# Electron temperature in an oxygen barrel reactor from floating double and triple probes

## Problem

A model barrel reactor holds a steady oxygen plasma inside insulating alumina walls, which offer no conducting surface as a return electrode for a dc probe current. Three identical flat metal tips, numbered 1, 2 and 3, therefore form a circuit that is isolated from ground. A variable dc source sits between tips 1 and 3, with tip 1 positive. Tip 2 is connected only to an ideal voltmeter, which draws no current.

**Premises**

- The tips have equal areas and see the same plasma potential $V_p$, electron density and electron temperature $T_e$.
- The electrons are Maxwellian, and the voltages between tips and plasma are steady.
- Each tip collects the same positive-ion current $I_{is}$, whatever its bias. No negative ions reach the tips.
- The electron current $I_{e0}$ that a tip would collect at the plasma potential exceeds $2I_{is}$.

**Conventions**

- The current $I_j$ is positive when conventional current flows from tip $j$ into the plasma, that is, when the tip collects more electron current than ion current.
- The voltages are $V_{d2}=V_1-V_2$ and $V_{d3}=V_1-V_3$.
- The temperature is expressed as the voltage $\theta = k_BT_e/e$, so $\theta$ in V and $k_BT_e$ in eV have the same numerical value.

**Data**

| Mode | Quantity | Value |
|---|---|---|
| Double probe (sweep of tips 1 and 3) | Saturation current $I_{is}$ | 48 µA |
| Double probe | Slope $dI/dV$ at $V=0$ | 7.5 µA/V |
| Triple probe (fixed source voltage) | Source voltage $V_{d3}$ | 12 V |
| Triple probe | Voltmeter reading $V_{d2}$ | 2.14 V |
| Triple probe | Current $I$ through the source | 45.8 µA |

**Find**

1. $k_BT_e$ from the double-probe sweep.
2. $k_BT_e$ from the triple-probe readings, first in the limit of large $V_{d3}$ and then for the stated $V_{d3}$.
3. The ion current from the triple-probe readings alone.
4. The source voltage at which the large-$V_{d3}$ formula has a fractional error of 0.01.

## Solution

### Current to one tip

For a tip below the plasma potential, the Boltzmann factor reduces the electron current, so

$$I_j = I_{e0}\,e^{(V_j-V_p)/\theta} - I_{is}.$$

Write $E_j = I_{e0}\,e^{(V_j-V_p)/\theta}$ for the electron part. Then $E_j = I_{is}+I_j$.

### 1. Double probe

The circuit is isolated and tip 2 carries no current. Hence $I_1=I$ and $I_3=-I$, which gives

$$E_1 = I_{is}+I,\qquad E_3 = I_{is}-I.$$

With $V=V_1-V_3$, the ratio $E_1/E_3$ equals $e^{V/\theta}$. The unknown quantities $V_p$ and $I_{e0}$ cancel:

$$\frac{I_{is}+I}{I_{is}-I}=e^{V/\theta}
\quad\Longrightarrow\quad
I = I_{is}\tanh\frac{V}{2\theta}.$$

Since $|I|<I_{is}$, each electron current $E_j$ stays below $2I_{is}$, and therefore below $I_{e0}$. Every tip is thus below the plasma potential, as the Boltzmann factor requires.

Differentiation at $V=0$ gives

$$\left.\frac{dI}{dV}\right|_{0}=\frac{I_{is}}{2\theta}
\quad\Longrightarrow\quad
\theta=\frac{I_{is}}{2\,(dI/dV)_0}.$$

With the data,

$$\theta=\frac{48\ \mu\mathrm{A}}{2\times 7.5\ \mu\mathrm{A/V}}=3.20\ \mathrm{V},$$

so $k_BT_e=$ 3.20 eV.

### 2. Triple probe

Tip 2 floats, so $I_2=0$ and $E_2=I_{is}$. Adding the electron currents of the other two tips removes $I$:

$$E_1+E_3=2I_{is}=2E_2.$$

Division by $E_1$ gives

$$1+e^{-V_{d3}/\theta}=2e^{-V_{d2}/\theta},$$

which can be rearranged as

$$\frac{1-e^{-V_{d2}/\theta}}{1-e^{-V_{d3}/\theta}}=\frac12.$$

**Large source voltage.** For $V_{d3}\gg\theta$ the denominator tends to 1, so $e^{-V_{d2}/\theta}=1/2$ and

$$\theta_\infty=\frac{V_{d2}}{\ln 2}=\frac{2.14\ \mathrm{V}}{\ln 2}=3.087\ \mathrm{V}.$$

**Stated source voltage.** Solving the full relation for $V_{d2}$ gives

$$V_{d2}=\theta\ln\frac{2}{1+e^{-V_{d3}/\theta}}
=\frac{V_{d3}}{2}-\theta\ln\cosh\frac{V_{d3}}{2\theta}.$$

The function $\ln\cosh z$ is strictly convex and vanishes at $z=0$, so $(\ln\cosh z)/z$ rises with $z>0$. With $z=V_{d3}/(2\theta)$, the subtracted term is $(V_{d3}/2)(\ln\cosh z)/z$, which falls as $\theta$ rises. At fixed $V_{d3}$, $V_{d2}$ therefore rises with $\theta$, and the reading fixes a single temperature.

To find it, start from $\theta_0=\theta_\infty$ and iterate

$$\theta_{n+1}=\frac{V_{d2}}{\ln\!\left[2/(1+e^{-V_{d3}/\theta_n})\right]}.$$

| Step $n$ | $\theta_n$ (V) |
|---|---|
| 0 | 3.087 |
| 1 | 3.181 |
| 2 | 3.192 |
| 3 | 3.193 |

A numerical root of the full relation gives $\theta=$ 3.194 V, so $k_BT_e=$ 3.19 eV. This agrees with the double-probe value within 1 %. The large-voltage formula gives a lower temperature, with a fractional error of 0.0333.

### 3. Ion current from the triple probe

The ratio of the electron currents at tips 1 and 2 is

$$\frac{E_1}{E_2}=\frac{I_{is}+I}{I_{is}}=e^{V_{d2}/\theta}
\quad\Longrightarrow\quad
I_{is}=\frac{I}{e^{V_{d2}/\theta}-1}.$$

With the temperature from part 2,

$$I_{is}=\frac{45.8\ \mu\mathrm{A}}{\exp(2.14\ \mathrm{V}/3.194\ \mathrm{V})-1}=48.0\ \mu\mathrm{A}.$$

This agrees with the saturation current of the double-probe sweep within 1 %.

The source voltage provides a check on the algebra. From $E_1/E_3=e^{V_{d3}/\theta}$,

$$V_{d3}=\theta\ln\frac{I_{is}+I}{I_{is}-I}=12.0\ \mathrm{V},$$

which recovers the applied voltage.

### 4. Source voltage for a chosen error

Let $\delta=(\theta-\theta_\infty)/\theta$ be the fractional error of the large-voltage formula. Inserting the full expression for $V_{d2}$ into $\theta_\infty=V_{d2}/\ln2$ gives

$$\delta=\frac{\ln\!\left(1+e^{-V_{d3}/\theta}\right)}{\ln 2}
\quad\Longrightarrow\quad
V_{d3}=-\theta\ln\!\left(2^{\delta}-1\right).$$

For $\delta=$ 0.01 this is

$$V_{d3}=4.97\,\theta=4.97\times 3.19\ \mathrm{V}=15.9\ \mathrm{V}.$$

Because $\delta$ falls as $V_{d3}$ rises, any larger source voltage keeps the error below this value under the stated premises.

How quickly does the error of the large-voltage formula fade as the source voltage is raised? The plot shows $\delta$ on a logarithmic scale against $V_{d3}$, with $\theta$ held at 3.19 V. At the stated 12 V the error is still 0.0333, and the curve comes down to 0.01 only at 15.9 V.

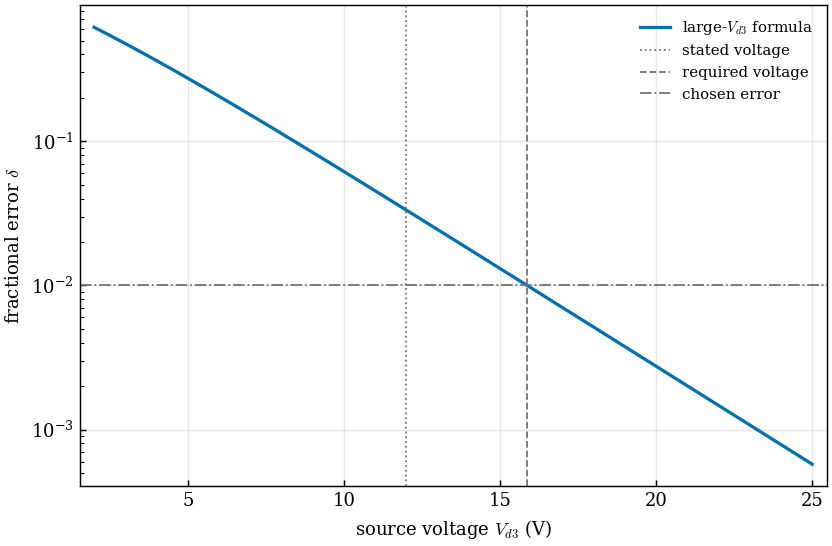

## Results

| Quantity | Double probe | Triple probe, full relation | Triple probe, large-$V_{d3}$ formula |
|---|---|---|---|
| $k_BT_e$ (eV) | 3.20 | 3.19 | 3.09 |
| $I_{is}$ (µA) | 48 | 48.0 | 45.8 |

In the last column, $e^{V_{d2}/\theta_\infty}=2$, so the formula of part 3 reduces to $I_{is}=I$.